# DNQ loss during a ramped softbake

## Premises and result

Let $m$ be the fraction of the initial diazonaphthoquinone (DNQ) that remains in a resist film. Three premises are used.

1. In the dark, DNQ decomposes in one irreversible first-order step, $dm/dt=-km$, with $m=1$ at the start.
2. The rate constant is $k=k_0\exp(-E_a/RT)$, with constant positive $k_0$ and $E_a$. Here $R$ is the gas constant and $T$ the absolute temperature.
3. The film temperature is uniform. It rises from $T_0$ to $T_m$ at the constant rate $b$ and stays at $T_m$ for the hold time $t_h$. Decomposition is counted up to the end of the hold.

Write $L=-\ln m$ for the loss exponent, $k_m=k(T_m)$, $\theta=E_a/R$ and $r=T_m/T_0$. The ramp lasts $t_r=(T_m-T_0)/b$. Define

$$\varepsilon=\frac{RT_m}{E_a},\qquad \delta=\frac{RT_m^2}{E_a},\qquad \tau=\frac{\delta}{b},\qquad w=\frac{\theta}{T_0}-\frac{\theta}{T_m}=\frac{r-1}{\varepsilon}.$$

**Result.** The ramp acts as an extra hold of duration $t_e=\tau G$:

$$L=k_m\,(t_h+\tau G),\qquad G(\varepsilon,w)=\int_0^w\frac{e^{-s}\,ds}{(1+\varepsilon s)^2}. \tag{1}$$

For $\varepsilon\ll1$ and $w\gg1$ the factor $G$ tends to 1, and $L$ reduces to

$$L_0=k_m\left(t_h+\frac{RT_m^2}{bE_a}\right). \tag{2}$$

This leading form overestimates the loss exponent, by a bounded amount:

$$0<L_0-L<k_m\tau\,(2\varepsilon+e^{-w}). \tag{3}$$

The table lists the regimes, with $\eta=t_h/\tau$ and $G_\infty=G(\varepsilon,\infty)$. A crossover is the point where the leading terms of two regimes are equal.

| Parameter | Small | Large | Crossover |
|---|---|---|---|
| $\varepsilon$, at fixed $T_0$ and $T_m$ | $t_e\simeq\tau(1-2\varepsilon)$ | $t_e\simeq t_r\left[1-\frac1\varepsilon\left(\frac{r\ln r}{r-1}-1\right)\right]$ | $\delta=T_m-T_0$ |
| $w$, at fixed $\varepsilon$ | $t_e\simeq t_r(1-w/2)$ | $t_e\simeq\tau\left[G_\infty-\frac{e^{-w}}{(1+\varepsilon w)^2}\right]$ | $T_m-T_0=\delta G_\infty$ |
| $b$ or $t_h$, through $\eta$ | $L=k_m\tau G\,(1+\eta/G)$ | $L=k_mt_h(1+G/\eta)$ | $bt_h=\delta G$ |
| $k_0$, through $L$ | $1-m\simeq L-L^2/2$ | $1-m=1-e^{-L}$ | $L=1$ |

## Dimensional analysis

**Four dimensionless groups fix the loss.** The problem contains six quantities, $k_0$, $\theta$, $T_0$, $T_m$, $b$ and $t_h$, built from two dimensions, time and temperature. Buckingham's theorem therefore leaves four groups. Take $\varepsilon$, $w$, $\eta$ and the Damköhler number $D=k_m\tau$, so that Eq. (1) reads

$$L=D\,[\eta+G(\varepsilon,w)].$$

Since $d\ln k/dT=1/\delta$ at $T_m$, the width $\delta$ is the local temperature scale on which the rate changes by a factor $e$. The ramp crosses this width in the time $\tau$. The group $w=\ln[k_m/k(T_0)]$ counts the factors of $e$ that the rate gains during the whole ramp.

Two scaling laws follow. Multiplying $k_0$ by $\lambda$ multiplies $D$ by $\lambda$ and leaves the other groups unchanged. So does stretching the schedule in time, $b\to b/\lambda$ with $t_h\to\lambda t_h$. In both cases $m$ becomes $m^\lambda$.

## Proof of the result

Separating variables in the rate law and using $dt=dT/b$ on the ramp gives

$$L=k_mt_h+\frac{k_0}{b}\int_{T_0}^{T_m}e^{-\theta/T}\,dT. \tag{4}$$

Substitute $s=\theta/T-\theta/T_m$, which runs from $w$ down to 0. Then

$$T=\frac{T_m}{1+\varepsilon s},\qquad dT=-\frac{\delta\,ds}{(1+\varepsilon s)^2},\qquad k=k_me^{-s},$$

and Eq. (4) becomes Eq. (1).

For a closed form, use the exponential integrals $E_n(z)=\int_1^\infty v^{-n}e^{-zv}\,dv$. They obey $E_2'=-E_1$ and $E_2+zE_1=e^{-z}$, so $TE_2(\theta/T)$ is an antiderivative of $e^{-\theta/T}$. Hence

$$G=\frac{e^{1/\varepsilon}}{\varepsilon}\left[E_2\!\left(\frac1\varepsilon\right)-\frac{E_2(1/\varepsilon+w)}{1+\varepsilon w}\right]. \tag{5}$$

For the bounds, expand $(1+y)^{-2}=1-2y+3y^2-\dots$ with $y=\varepsilon s$. By Taylor's theorem, for every $y>0$ the remainder has the sign of the first omitted term and a smaller magnitude. Integrating the first two terms against $e^{-s}$ gives

$$G=1-e^{-w}-2\varepsilon\left[1-(1+w)e^{-w}\right]+\rho,\qquad 0<\rho<6\varepsilon^2. \tag{6}$$

Thus $G>1-e^{-w}-2\varepsilon$. Also $G<1$, because the integrand is smaller than $e^{-s}$. Since $L_0-L=D(1-G)$, Eq. (3) follows, and with it the limit (2).

## Activation energy

**The equivalent time tends to $\tau$ for large $E_a$ and to the full ramp time $t_r$ for small $E_a$.**

At fixed $T_0<T_m$, the limit $\varepsilon\to0$ sends $w=(r-1)/\varepsilon$ to infinity, and $e^{-w}$ falls faster than any power of $\varepsilon$. Termwise integration with $\int_0^\infty s^ne^{-s}ds=n!$ then gives

$$G\sim G_\infty\sim\sum_{n\ge0}(n+1)!\,(-\varepsilon)^n=1-2\varepsilon+6\varepsilon^2-24\varepsilon^3+\dots$$

Successive terms have the ratio $(n+2)\varepsilon$ in magnitude, so the series diverges. It is asymptotic: by the remainder property above, each partial sum differs from $G_\infty$ by less than the first omitted term.

For $\varepsilon\to\infty$, $s$ is small along the whole ramp. The ratio $t_e/t_r$ is the time average of $e^{-s}$, and $s=(T_m/T-1)/\varepsilon$. The average of $T_m/T$ over a linear ramp is $r\ln r/(r-1)$, so

$$\frac{t_e}{t_r}=1-\frac1\varepsilon\left(\frac{r\ln r}{r-1}-1\right)+O(\varepsilon^{-2}).$$

The leading terms $\tau$ and $t_r$ are equal at $\delta=T_m-T_0$, that is, at $E_a=RT_m^2/(T_m-T_0)$.

## Starting temperature

**A short ramp counts at nearly its full duration, while a long ramp loses its dependence on $T_0$ exponentially in $w$.**

For small $w$, expanding the integrand of Eq. (1) gives $G=w-(\tfrac12+\varepsilon)w^2+O(w^3)$. The ramp time is $t_r=\tau w/(1+\varepsilon w)$. In the quotient the term in $\varepsilon w$ cancels:

$$t_e=t_r\left[1-\frac w2+O(w^2)\right].$$

For large $w$, write $G$ as $G_\infty$ minus the integral from $w$ to infinity, and shift the variable in that integral by $w$:

$$G=G_\infty(\varepsilon)-\frac{e^{-w}}{(1+\varepsilon w)^2}\,G_\infty\!\left(\frac{\varepsilon}{1+\varepsilon w}\right).$$

The last factor tends to 1 as $w$ grows, which gives the tabulated correction. The leading terms $t_r$ and $\tau G_\infty$ are equal at $T_m-T_0=\delta G_\infty$, or $w=1-\varepsilon+O(\varepsilon^2)$.

A second boundary separates the two corrections to Eq. (2). For $\varepsilon<1/2$, the terms $e^{-w}$ and $2\varepsilon$ in Eq. (3) are equal at $w_c=\ln(1/2\varepsilon)$. For $w>w_c$ the term $2\varepsilon$ is the larger.

## Ramp rate, hold time and extent of loss

**Ramp and hold contribute equally at $b_*=\delta G/t_h$.** Neither $\delta$ nor $G$ contains $b$ or $t_h$, so Eq. (1) can be written without approximation as

$$L=k_mt_h\left(1+\frac{b_*}{b}\right).$$

For $b\gg b_*$ the hold dominates, with the relative correction $b_*/b=G/\eta$. For $b\ll b_*$ the exponent grows as $1/b$, with the relative correction $b/b_*$. At fixed $b$, the same crossover lies at $t_h=t_e$.

These statements hold the time $t_h$ fixed while $b$ varies. If the total time $t_{\rm tot}=t_r+t_h$ is fixed instead, with $t_{\rm tot}\ge t_r$, then

$$L=k_m\left[t_{\rm tot}-\frac{T_m-T_0-\delta G}{b}\right].$$

The numerator equals $b(t_r-t_e)$ and is positive, because $e^{-s}<1$ on the ramp. A slower ramp therefore raises the loss at fixed hold time and lowers it at fixed total time.

The lost fraction $1-e^{-L}$ is $L-L^2/2+\dots$ for small $L$ and saturates at 1 for large $L$; the two leading terms meet at $L=1$. By Eq. (3), the error of Eq. (2) obeys

$$\frac{L_0-L}{L_0}<\frac{2\varepsilon+e^{-w}}{1+\eta},\qquad \frac{m}{e^{-L_0}}=e^{D(1-G)}.$$

A long hold thus reduces the relative error of the exponent and leaves that of $m$ unchanged. A small relative error in $m$ requires $D(1-G)\ll1$.

## Peak temperature

**At fixed $T_0$, $b$ and $t_h$, the exponent rises with $T_m$ at the rate**

$$\frac{\partial\ln L}{\partial T_m}=\frac1\delta\,\frac{\eta+1}{\eta+G}. \tag{7}$$

To prove this, differentiate Eq. (4). The hold gives $k_mt_h/\delta$ and the upper limit of the integral gives $k_m/b$. Their sum is $L_0/\delta$, and division by $L$ yields Eq. (7). The derivative is positive, so a prescribed $L$ corresponds to at most one peak temperature.

**For $\varepsilon\ll1$ and $w\gg1$, that temperature follows from $x=\theta/T_m$, where**

$$x\simeq x_h+\frac1\eta,\qquad x_h=\ln\frac{k_0t_h}{L}\qquad(\eta\gg1), \tag{8}$$

$$x\simeq x_r+\eta-\frac{2}{x_r}-e^{-w},\qquad x_r=2W\!\left(\frac12\sqrt{\frac{k_0\theta}{bL}}\right)\qquad(\eta\ll1). \tag{9}$$

Here $W$ is the principal branch of the Lambert function, defined by $We^W=z$. The quantities $\eta=bt_hx^2/\theta$ and $w=\theta/T_0-x$ are evaluated at $x_h$ in Eq. (8) and at $x_r$ in Eq. (9).

For the proof, take the logarithm of Eq. (1), with $\tau=\theta/(bx^2)$, in two arrangements:

$$x=x_h+\ln\left(1+\frac G\eta\right),\qquad x+2\ln x=\ln\frac{k_0\theta}{bL}+\ln(G+\eta).$$

The first gives Eq. (8) when $G\simeq1$ and the logarithm is expanded. In the second, setting $G+\eta=1$ leaves $x^2e^x=k_0\theta/(bL)$, whose solution is $x_r$. Inserting $\ln(G+\eta)\simeq\eta-2/x_r-e^{-w}$ and keeping the first order in these three small quantities gives Eq. (9).

## An image-reversal resist baked at 120 °C

A model image-reversal resist is heated before its first exposure from 20 °C to 120 °C at 2 K/s and held for 60 s. Its kinetic parameters are assumed: $E_a$ = 120 kJ/mol and $k_0$ = 1.0 × 10¹³ s⁻¹. All results below belong to this model.

| Quantity | Value |
|---|---|
| $k_m$ | 0.00114 s⁻¹ |
| $\varepsilon$ | 0.0272 |
| $w$ | 12.5 |
| $\delta$ | 10.7 K |
| $\tau$ | 5.35 s |
| $\eta$ | 11.2 |
| $D$ | 0.00610 |
| $G$, from Eq. (5) | 0.9495 |

The ramp lasts 50 s and counts as 5.08 s of hold. Equation (1) gives $L$ = 0.07419, a DNQ loss of 7.15 %. Equation (2) gives $L_0$ = 0.07450. The relative error $(L_0-L)/L_0$ is 0.413 %, within its bound of 0.446 %. The crossover in activation energy lies at 12.9 kJ/mol, below the assumed value.

**Ramp rate.** The crossover rate is $b_*$ = 0.169 K/s, so the hold dominates this bake. With the same temperatures and hold time, other rates give:

| $b$ (K/s) | $\eta$ | Ramp share of $L$ (%) | $L$ | $L_0$ | $m$ |
|---|---|---|---|---|---|
| 0.02 | 0.112 | 89.4 | 0.6480 | 0.6788 | 0.523 |
| 0.2 | 1.12 | 45.9 | 0.1264 | 0.1294 | 0.881 |
| 2 | 11.2 | 7.81 | 0.07419 | 0.07450 | 0.928 |
| 20 | 112 | 0.840 | 0.06898 | 0.06901 | 0.933 |

As $b\to\infty$, $m$ rises to $e^{-k_mt_h}$ = 0.934.

The loss exponent $L$ is plotted against the ramp rate for the bake from 20 °C to 120 °C with a hold of 60 s, together with its ramp and hold parts and the leading form $L_0$. The two parts cross at $b_*$ = 0.169 K/s: well below this rate $L$ grows as $1/b$, and well above it $L$ levels off at $k_mt_h$ = 0.0684. The leading form lies slightly above the full result throughout, with a relative error that approaches $1-G$ = 5.0 % for slow ramps and vanishes for fast ones.

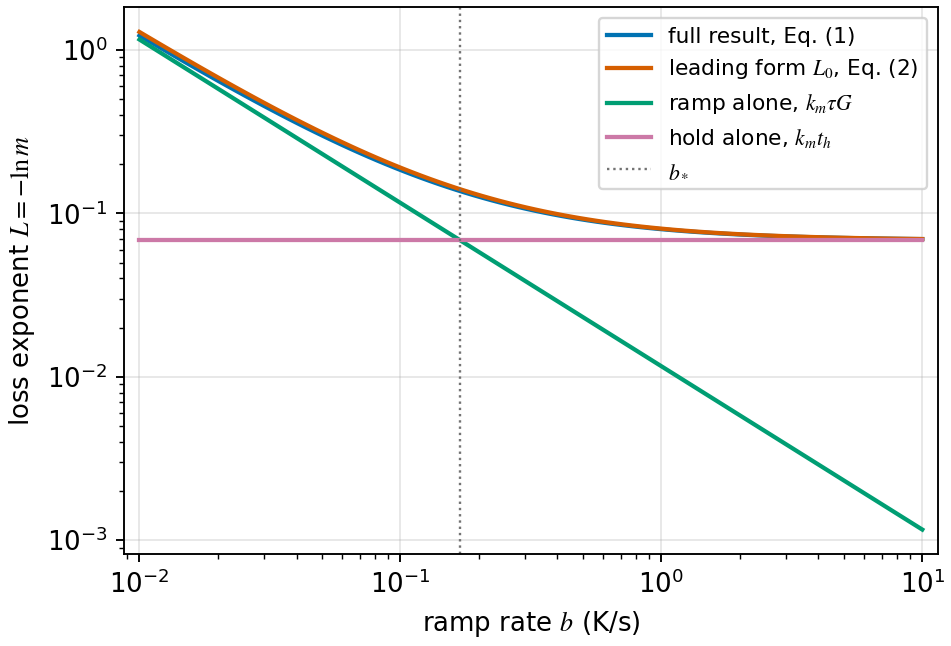

**Starting temperature.** The crossover between short and long ramps lies at a start of 109.8 °C. The boundary $w_c$ = 2.91 corresponds to 91.1 °C, so $2\varepsilon$ is the larger correction for the bake above. A start at 110 °C instead has $w$ = 0.958 and $G$ = 0.603. Equation (6) without its remainder gives 0.603, whereas Eq. (2) would use $G=1$.

**Peak temperature.** By Eq. (7), $L$ grows by 9.38 % per kelvin at 120 °C. Solving Eq. (1) numerically puts $L=1$ at 149.8 °C. To retain $m$ = 0.95, the peak must be limited to 116.10 °C. Equation (8) gives 116.94 °C from $x_h$ alone and 116.02 °C with its correction. At the slow rate of 0.02 K/s the limit is 95.64 °C. There Eq. (9) gives 96.32 °C from $x_r$ alone and 95.61 °C with its correction.

**First exposure.** Assume that a dose $H$, uniform through the film, converts the fraction $1-e^{-CH}$ of the surviving DNQ to photoproduct, with $C$ constant. Assume also that reversal needs a photoproduct amount $a<1$, measured relative to the initial DNQ, and that thermal products do not count towards it. Then $m(1-e^{-CH})=a$. Relative to the dose $H_0$ for a film without loss,

$$\frac{H}{H_0}=\frac{\ln(1-ae^{L})}{\ln(1-a)}=1+\frac{aL}{(1-a)\ln[1/(1-a)]}+O(L^2).$$

For an assumed $a$ = 0.5, the bake raises the required dose by 11.6 %; the linear term gives 10.7 %.

The dose diverges as $L$ approaches $\ln(1/a)$, where the surviving DNQ equals the amount required. Provided $k_mt_h<\ln(1/a)$, Eq. (1) turns this limit into a condition on the ramp:

$$b>\frac{k_m\,\delta\,G}{\ln(1/a)-k_mt_h}.$$

For the model resist the threshold is 0.0186 K/s. After a slower ramp to 120 °C and the same hold, no first-exposure dose produces the required amount of photoproduct.